\section*{Composition error from gas-ratio error in SiGe growth, and its upper bounds}

A small relative error $e$ in the ratio of germane to silicon precursor shifts the germanium fraction $x$ of a Si$_{1-x}$Ge$_x$ layer by $x(1-x)e$ under the silane law and by $x(1-x)e/(2-x)$ under the dichlorosilane law. Over all compositions, the magnitudes of these first-order shifts are at most $|e|/4$ and $(3-2\sqrt{2})|e|$, respectively. For an error of finite size the same bounds hold with $|\ln(1+e)|$ in place of $|e|$. These results follow from the four premises below, which also define the two laws.

\subsection*{Premises and conventions}

\paragraph{Premise 1: the gas.}
Germane, GeH$_4$, and one silicon precursor, either silane, SiH$_4$, or dichlorosilane, SiH$_2$Cl$_2$, enter the reactor with a carrier gas. Let $F_G$ and $F_S$ be the molar flows of germane and of the silicon precursor, counted without any diluent, and let $F_{\mathrm{tot}}$ be the total molar flow. We take the gas to be ideal, well mixed and not depleted by growth. At total pressure $P$ the partial pressures above the wafer are then $p_G=PF_G/F_{\mathrm{tot}}$ and $p_S=PF_S/F_{\mathrm{tot}}$. The gas ratio is defined with germane in the numerator:
\begin{equation}
r=\frac{p_G}{p_S}=\frac{F_G}{F_S}.
\label{eq:ratio}
\end{equation}
The total pressure and the total flow cancel, so an error in the carrier flow leaves $r$ unchanged.

\paragraph{Premise 2: the solid.}
Germanium and silicon atoms are incorporated at steady, positive rates per unit area, $J_{\mathrm{Ge}}$ and $J_{\mathrm{Si}}$, and stay where they are incorporated. The atomic fraction of germanium in the layer therefore lies in $0<x<1$ and satisfies
\begin{equation}
x=\frac{J_{\mathrm{Ge}}}{J_{\mathrm{Ge}}+J_{\mathrm{Si}}},
\qquad
\frac{x}{1-x}=\frac{J_{\mathrm{Ge}}}{J_{\mathrm{Si}}}.
\label{eq:solid}
\end{equation}

\paragraph{Premise 3: the composition laws.}
For growth from silane we assume that the ratio of the incorporation rates is proportional to the gas ratio, $J_{\mathrm{Ge}}/J_{\mathrm{Si}}=mr$. With Eq.~\eqref{eq:solid} this gives the \emph{silane law},
\begin{equation}
\frac{x}{1-x}=mr.
\label{eq:silane}
\end{equation}
For growth from dichlorosilane we assume that the ratio of the rates carries a further factor $1/x$, so that $J_{\mathrm{Ge}}/J_{\mathrm{Si}}=nr/x$. With Eq.~\eqref{eq:solid} this gives the \emph{dichlorosilane law},
\begin{equation}
\frac{x^2}{1-x}=nr.
\label{eq:dcs}
\end{equation}
The coefficients $m$ and $n$ are positive, dimensionless parameters of the model, independent of $x$ and of the flows.

\paragraph{Premise 4: the error.}
We compare a nominal run, with ratio $r_0$ and composition $x_0$, with an actual run, with ratio $r$ and composition $x$. The two runs have the same temperature, the same total pressure and the same value of $m$ or $n$. They differ in their flows, which are constant during the growth of the layer.

\paragraph{Conventions.}
Every error is the actual value minus the nominal value. The ratio error $e$ is relative, and the composition error $\Delta x$ is absolute:
\begin{equation}
r=r_0(1+e),
\qquad
\Delta x=x-x_0.
\label{eq:errors}
\end{equation}
Since both ratios are positive, $e>-1$. The symbol $\mathrm{d}x$ denotes the part of $\Delta x$ that is linear in $e$. Absolute composition errors are quoted in atomic percent (at.\,\%), meaning hundredths of a unit of $x$, and relative errors in plain percent. A prime denotes a derivative with respect to $x$.

\subsection*{From flow errors to the ratio error}

Let the actual flows be $1+e_G$ and $1+e_S$ times the nominal flows of germane and of the silicon precursor, with $e_G>-1$ and $e_S>-1$. Inserting them into Eq.~\eqref{eq:ratio} and dividing by $r_0$ gives
\begin{equation}
1+e=\frac{1+e_G}{1+e_S},
\qquad
e=\frac{e_G-e_S}{1+e_S}.
\label{eq:flows}
\end{equation}
An error in the germane flow alone passes into the ratio unchanged, $e=e_G$. An error in the silicon flow alone gives $e=-e_S/(1+e_S)$, which has the opposite sign. Equal relative errors in the two flows cancel.

We also define the logarithmic ratio error
\begin{equation}
\lambda=\ln\frac{r}{r_0}=\ln(1+e)=\ln(1+e_G)-\ln(1+e_S),
\label{eq:lambda}
\end{equation}
in which the contributions of the two flows separate.

Suppose that each flow is held within a relative tolerance $\delta$, so that $|e_G|\le\delta$ and $|e_S|\le\delta$ with $0<\delta<1$. The quotient in Eq.~\eqref{eq:flows} increases with $e_G$ and decreases with $e_S$. Its extremes are therefore reached when the two flow errors have full size and opposite signs, which gives
\begin{equation}
-\frac{2\delta}{1+\delta}\le e\le\frac{2\delta}{1-\delta},
\qquad
|\lambda|\le\ln\frac{1+\delta}{1-\delta}=2\,\mathrm{artanh}\,\delta.
\label{eq:range}
\end{equation}
To first order in $\delta$, a tolerance $\delta$ on each flow thus allows a ratio error of $2\delta$.

\subsection*{Each gas ratio fixes one composition}

Both laws have the form $x^a/(1-x)=q$. For silane $a=1$ and $q=mr$, and for dichlorosilane $a=2$ and $q=nr$. From here on the exponent $a$ also serves as the index of the law. Both sides are positive, so we may take logarithms:
\begin{equation}
g_a(x)\equiv a\ln x-\ln(1-x)=\ln q.
\label{eq:g}
\end{equation}
The derivative of the left side is
\begin{equation}
g_a'(x)=\frac{a}{x}+\frac{1}{1-x}=\frac{a-(a-1)x}{x(1-x)}.
\label{eq:gprime}
\end{equation}
Both terms of the sum are positive for $0<x<1$, so $g_a$ is strictly increasing. It tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to1$. By the intermediate value theorem and strict monotonicity, each $q>0$ belongs to one and just one composition. Because $g_a$ is smooth and its derivative does not vanish, the inverse function theorem makes this composition a smooth, strictly increasing function of $\ln q$, which we write as $x=X_a(\ln q)$.

The inverse can be written out for both laws. The silane law is the linear equation $x=q(1-x)$. The dichlorosilane law is the quadratic equation $x^2+qx-q=0$, whose roots have the negative product $-q$, so that the composition is its single positive root. Hence
\begin{equation}
X_1(\ln q)=\frac{q}{1+q},
\qquad
X_2(\ln q)=\frac{\sqrt{q^2+4q}-q}{2}.
\label{eq:inverse}
\end{equation}

By Premise 4 the coefficient $m$ or $n$ is the same in both runs, so $q$ changes by the same factor as $r$:
\begin{equation}
q=q_0(1+e),
\qquad
q_0=\frac{x_0^{\,a}}{1-x_0}.
\label{eq:q}
\end{equation}
The composition error is therefore fixed by $x_0$ and $e$, and the value of $m$ or $n$ is not needed to compute it. Since $X_a$ is strictly increasing, $\Delta x$ increases with $e$ and has the sign of $e$.

For silane, inserting Eq.~\eqref{eq:q} into Eq.~\eqref{eq:inverse} and multiplying numerator and denominator by $1-x_0$ gives $x=x_0(1+e)/(1+x_0e)$. Subtracting $x_0$ leaves
\begin{equation}
\Delta x=\frac{x_0(1-x_0)\,e}{1+x_0e}
\qquad\text{(silane)}.
\label{eq:finite1}
\end{equation}
For dichlorosilane the same substitution gives
\begin{equation}
\Delta x=\frac{\sqrt{q^2+4q}-q}{2}-x_0,
\qquad
q=\frac{x_0^2(1+e)}{1-x_0}
\qquad\text{(dichlorosilane)}.
\label{eq:finite2}
\end{equation}
Equations~\eqref{eq:finite1} and~\eqref{eq:finite2} hold for every $e>-1$.

\subsection*{The first-order composition error}

Define the sensitivity $S_a$ as the derivative of the composition with respect to $\ln r$. At fixed $m$ or $n$, the quantities $\ln q$ and $\ln r$ differ by a constant. Differentiating Eq.~\eqref{eq:g} with respect to $\ln r$ therefore gives $g_a'(x)\,S_a(x)=1$. Taking the reciprocal of Eq.~\eqref{eq:gprime} for $a=1$ and $a=2$, we find
\begin{equation}
S_1(x)=x(1-x),
\qquad
S_2(x)=\frac{x(1-x)}{2-x}.
\label{eq:S}
\end{equation}
Since $\ln r=\ln r_0+\ln(1+e)$, the chain rule gives, at fixed $x_0$,
\begin{equation}
\frac{\partial x}{\partial e}=\frac{S_a(x)}{1+e}.
\label{eq:slope}
\end{equation}
At $e=0$ the composition is $x_0$ and this slope equals $S_a(x_0)$. The linear part of the composition error is thus $\mathrm{d}x=S_a(x_0)\,e$, that is,
\begin{equation}
\mathrm{d}x=x_0(1-x_0)\,e
\qquad\text{(silane)},
\label{eq:lin1}
\end{equation}
\begin{equation}
\mathrm{d}x=\frac{x_0(1-x_0)}{2-x_0}\,e
\qquad\text{(dichlorosilane)}.
\label{eq:lin2}
\end{equation}

At equal composition the two sensitivities stand in the ratio $S_2/S_1=1/(2-x)$, which lies strictly between $1/2$ and $1$. For the same nonzero $e$, the dichlorosilane law therefore gives the smaller first-order error, by a factor that approaches $1/2$ at the silicon end and $1$ at the germanium end.

Dividing Eqs.~\eqref{eq:lin1} and~\eqref{eq:lin2} by $x_0$ gives the relative error of the germanium content:
\begin{equation}
\frac{\mathrm{d}x}{x_0}=(1-x_0)\,e
\quad\text{(silane)},
\qquad
\frac{\mathrm{d}x}{x_0}=\frac{1-x_0}{2-x_0}\,e
\quad\text{(dichlorosilane)}.
\label{eq:relative}
\end{equation}
The second coefficient equals $1-1/(2-x_0)$, so both coefficients decrease as $x_0$ rises. The relative error is consequently largest in the limit $x_0\to0$, where it tends to $e$ for silane and to $e/2$ for dichlorosilane.

\subsection*{The largest first-order error}

Both sensitivities are positive for $0<x<1$ and tend to zero at the two ends, so each has a maximum inside the interval. We denote its position by $x_a^*$ and its value by $S_a^*$.

\paragraph{Silane law.}
Completing the square gives
\begin{equation}
S_1(x)=\frac14-\left(x-\frac12\right)^2.
\label{eq:square1}
\end{equation}
The subtracted square vanishes at $x=1/2$ and is positive elsewhere. Hence
\begin{equation}
x_1^*=\frac12,
\qquad
S_1^*=\frac14,
\qquad
|\mathrm{d}x|\le\frac{|e|}{4}.
\label{eq:max1}
\end{equation}

\paragraph{Dichlorosilane law.}
The quotient rule gives
\begin{equation}
S_2'(x)=\frac{(1-2x)(2-x)+x(1-x)}{(2-x)^2}=\frac{x^2-4x+2}{(2-x)^2}.
\label{eq:S2prime}
\end{equation}
The numerator vanishes at $x=2\pm\sqrt{2}$, and the root with the plus sign lies outside the composition range. The numerator equals $2$ at $x=0$ and $-1$ at $x=1$, so $S_2$ rises up to $x=2-\sqrt{2}$ and falls beyond it.

To find the height of this maximum, put $u=2-x$, with $1<u<2$. Then $x=2-u$ and $1-x=u-1$, and
\begin{equation}
S_2=\frac{(2-u)(u-1)}{u}=3-u-\frac{2}{u}.
\label{eq:u}
\end{equation}
Inserting the identity $u+2/u=2\sqrt{2}+(u-\sqrt{2})^2/u$ and returning to $x$ gives
\begin{equation}
S_2(x)=3-2\sqrt{2}-\frac{\left[x-(2-\sqrt{2})\right]^2}{2-x}.
\label{eq:square2}
\end{equation}
The subtracted term vanishes at $x=2-\sqrt{2}$ and is positive elsewhere in the range. Hence
\begin{equation}
x_2^*=2-\sqrt{2},
\qquad
S_2^*=3-2\sqrt{2},
\qquad
|\mathrm{d}x|\le(3-2\sqrt{2})\,|e|.
\label{eq:max2}
\end{equation}
In decimals, $x_2^*=0.586$ and $S_2^*=0.1716$.

Each sensitivity increases on the silicon side of its maximum. If the nominal compositions are restricted to $x_0\le x_b$ with $x_b\le x_a^*$, the first-order bound therefore sharpens to $|\mathrm{d}x|\le S_a(x_b)\,|e|$.

The dichlorosilane curve lies below the silane curve at every composition in the figure, which shows the sensitivities $S_a(x_0)=\mathrm{d}x/e$ of Eq.~\eqref{eq:S} against the nominal germanium fraction. The silane curve is symmetric and touches its bound $S_1^*=1/4$ at $x_0=1/2$, whereas the dichlorosilane curve leans toward the germanium side and touches $S_2^*=0.1716$ at $x_0=0.586$.

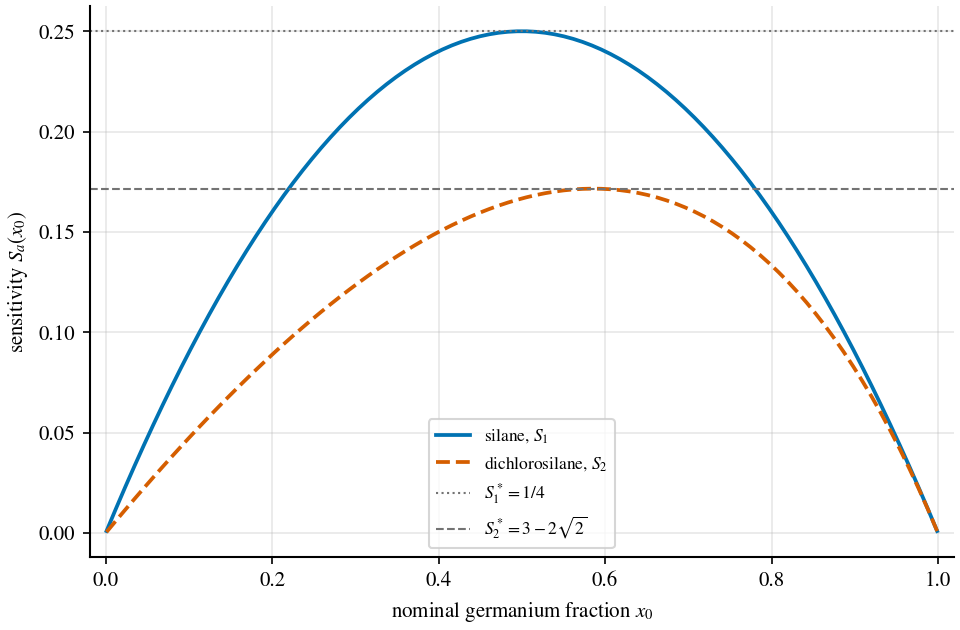

\subsection*{Bounds for an error of finite size}

Between the nominal and the actual run, $\ln q$ moves from $\ln q_0$ to $\ln q_0+\lambda$. The derivative of $X_a$ with respect to its argument is the sensitivity, so the fundamental theorem of calculus gives
\begin{equation}
\Delta x=\int_0^{\lambda}S_a\bigl(X_a(\ln q_0+t)\bigr)\,\mathrm{d}t.
\label{eq:integral}
\end{equation}
The integrand is positive and does not exceed $S_a^*$. It reaches $S_a^*$ at no more than one value of $t$, because $X_a$ is strictly increasing and passes through $x_a^*$ once. For every nominal composition and every nonzero $e>-1$ it follows that
\begin{equation}
|\Delta x|<S_a^*\,|\ln(1+e)|.
\label{eq:logbound}
\end{equation}
No smaller constant can replace $S_a^*$, since at $x_0=x_a^*$ the quotient $\Delta x/\ln(1+e)$ tends to $S_a^*$ as $e\to0$.

To express the bound through $e$ itself, write $\ln(1+e)$ as the integral of $1/(1+s)$ from $s=0$ to $s=e$. For $e>0$ this integrand is below $1$ inside the interval, so $\ln(1+e)<e$. For $-1<e<0$ it is below $1/(1-|e|)$ inside the interval, so $|\ln(1+e)|<|e|/(1-|e|)$. Equation~\eqref{eq:logbound} then yields
\begin{equation}
|\Delta x|<S_a^*\,e
\quad(e>0),
\qquad
|\Delta x|<\frac{S_a^*\,|e|}{1-|e|}
\quad(-1<e<0).
\label{eq:signbounds}
\end{equation}

For two flows that are each held within the tolerance $\delta$, combining Eqs.~\eqref{eq:range} and~\eqref{eq:logbound} gives
\begin{equation}
|\Delta x|<2S_a^*\,\mathrm{artanh}\,\delta.
\label{eq:tolbound}
\end{equation}
Let $D>0$ be the largest composition error that may be accepted. Requiring the right side of Eq.~\eqref{eq:tolbound} not to exceed $D$ gives $\delta\le\tanh[D/(2S_a^*)]$. Since $1/(3-2\sqrt{2})=3+2\sqrt{2}$, a flow tolerance sufficient at every composition is
\begin{equation}
\delta\le\tanh(2D)
\quad\text{(silane)},
\qquad
\delta\le\tanh\frac{(3+2\sqrt{2})D}{2}
\quad\text{(dichlorosilane)}.
\label{eq:tolerance}
\end{equation}

\subsection*{The remainder of the linear formulas}

The difference between $\Delta x$ and $\mathrm{d}x$ is governed by the second derivative of the composition. Differentiating Eq.~\eqref{eq:slope} once more, and using the same equation for the inner derivative, gives
\begin{equation}
\frac{\partial^2x}{\partial e^2}
=\frac{S_a'(x)S_a(x)-S_a(x)}{(1+e)^2}
=-\frac{2C_a(x)}{(1+e)^2},
\qquad
C_a\equiv\frac{S_a\,(1-S_a')}{2}.
\label{eq:second}
\end{equation}
For silane $1-S_1'=2x$. For dichlorosilane Eq.~\eqref{eq:S2prime} gives $1-S_2'=2/(2-x)^2$. Therefore
\begin{equation}
C_1(x)=x^2(1-x),
\qquad
C_2(x)=\frac{x(1-x)}{(2-x)^3}.
\label{eq:C}
\end{equation}
Both functions are positive for $0<x<1$, so the composition is a strictly concave function of $e$.

By Taylor's theorem with the Lagrange remainder, for nonzero $e$ there is a value $\eta$ between $0$ and $e$ such that
\begin{equation}
\Delta x=\mathrm{d}x-\frac{C_a(\xi)\,e^2}{(1+\eta)^2},
\label{eq:taylor}
\end{equation}
where $\xi$ is the composition at ratio error $\eta$. Thus $\Delta x<\mathrm{d}x$ for either sign of $e$: the linear formula overstates a gain of germanium and understates a loss. In particular, at $x_0=x_a^*$ a negative error gives $|\Delta x|>S_a^*|e|$. The first-order bounds of Eqs.~\eqref{eq:max1} and~\eqref{eq:max2} therefore carry over to finite positive errors, whereas finite negative errors need Eq.~\eqref{eq:logbound} or the second part of Eq.~\eqref{eq:signbounds}.

To bound the remainder we maximise $C_a$, which tends to zero at both ends of the composition range. The derivatives are
\begin{equation}
C_1'(x)=x(2-3x),
\qquad
C_2'(x)=\frac{2-2x-x^2}{(2-x)^4}.
\label{eq:Cprime}
\end{equation}
The first has its single interior zero at $x=2/3$, where $C_1$ takes its maximum $C_1^*=4/27$. The second has its single interior zero at $x=\sqrt{3}-1$. At that point $1-x=x^2/2$ and $2-x=\sqrt{3}\,x$, so the powers of $x$ cancel in Eq.~\eqref{eq:C} and the maximum is $C_2^*=1/(6\sqrt{3})$. For $0<|e|<1$ we also have $1+\eta\ge1-|e|$, and Eq.~\eqref{eq:taylor} becomes
\begin{equation}
0<\mathrm{d}x-\Delta x\le\frac{C_a^*\,e^2}{(1-|e|)^2}.
\label{eq:remainder}
\end{equation}
Under Premises 1 to 4, the linear formulas~\eqref{eq:lin1} and~\eqref{eq:lin2} thus hold for every $0<x_0<1$ and $0<|e|<1$ to within the remainder in Eq.~\eqref{eq:remainder}.

\subsection*{Numerical illustration}

Take a layer grown from dichlorosilane and germane under the assumed law~\eqref{eq:dcs}, with nominal composition $x_0=0.25$ and a flow error of size $\delta=1\,\%$. The numbers that follow are results of this model. Equations~\eqref{eq:q} and~\eqref{eq:S} give
\begin{equation}
q_0=nr_0=0.08333,
\qquad
S_2(x_0)=0.1071.
\label{eq:numS}
\end{equation}

First let the germane flow be too high by the fraction $\delta$ while the dichlorosilane flow is correct, so that $e=\delta$. Equation~\eqref{eq:lin2} gives
\begin{equation}
\mathrm{d}x=0.1071\ \text{at.}\,\%.
\label{eq:numdx}
\end{equation}
By Eq.~\eqref{eq:relative} this is a relative error of $0.43\,\%$ in the germanium content. It lies below the first-order bound of Eq.~\eqref{eq:max2}, which is $0.1716$~at.\,\%, and below the $0.1875$~at.\,\% that Eq.~\eqref{eq:lin1} gives for the silane law at the same composition and ratio error.

The finite formula~\eqref{eq:finite2} gives $\Delta x=0.1068$~at.\,\%. The linear value exceeds it by $0.00035$~at.\,\%, within the limit of $0.00098$~at.\,\% set by Eq.~\eqref{eq:remainder}.

Now let either flow be wrong by up to $\delta$. The table lists the two cases with a germane error alone and the two extreme cases of Eq.~\eqref{eq:range}. Its last four columns come from Eqs.~\eqref{eq:flows}, \eqref{eq:lin2}, \eqref{eq:finite2} and~\eqref{eq:logbound}, in that order.

\begin{center}
\begin{tabular}{ccrrrr}
\hline
$e_G$ & $e_S$ & $e$ (\%) & $\mathrm{d}x$ (at.\,\%) & $\Delta x$ (at.\,\%) & $S_2^*|\lambda|$ (at.\,\%) \\
\hline
$+\delta$ & $0$ & $1.000$ & $0.1071$ & $0.1068$ & $0.1707$ \\
$-\delta$ & $0$ & $-1.000$ & $-0.1071$ & $-0.1075$ & $0.1724$ \\
$+\delta$ & $-\delta$ & $2.020$ & $0.2165$ & $0.2150$ & $0.3432$ \\
$-\delta$ & $+\delta$ & $-1.980$ & $-0.2122$ & $-0.2135$ & $0.3432$ \\
\hline
\end{tabular}
\end{center}

In every row $\Delta x<\mathrm{d}x$, as concavity requires, and $|\Delta x|$ lies below the bound in the last column. Because the composition increases with $e$, the last two rows enclose all combinations of flow errors within the tolerance. With each flow held to $1\,\%$, the layer of nominal composition $x_0=0.25$ therefore has a germanium fraction between $0.24786$ and $0.25215$.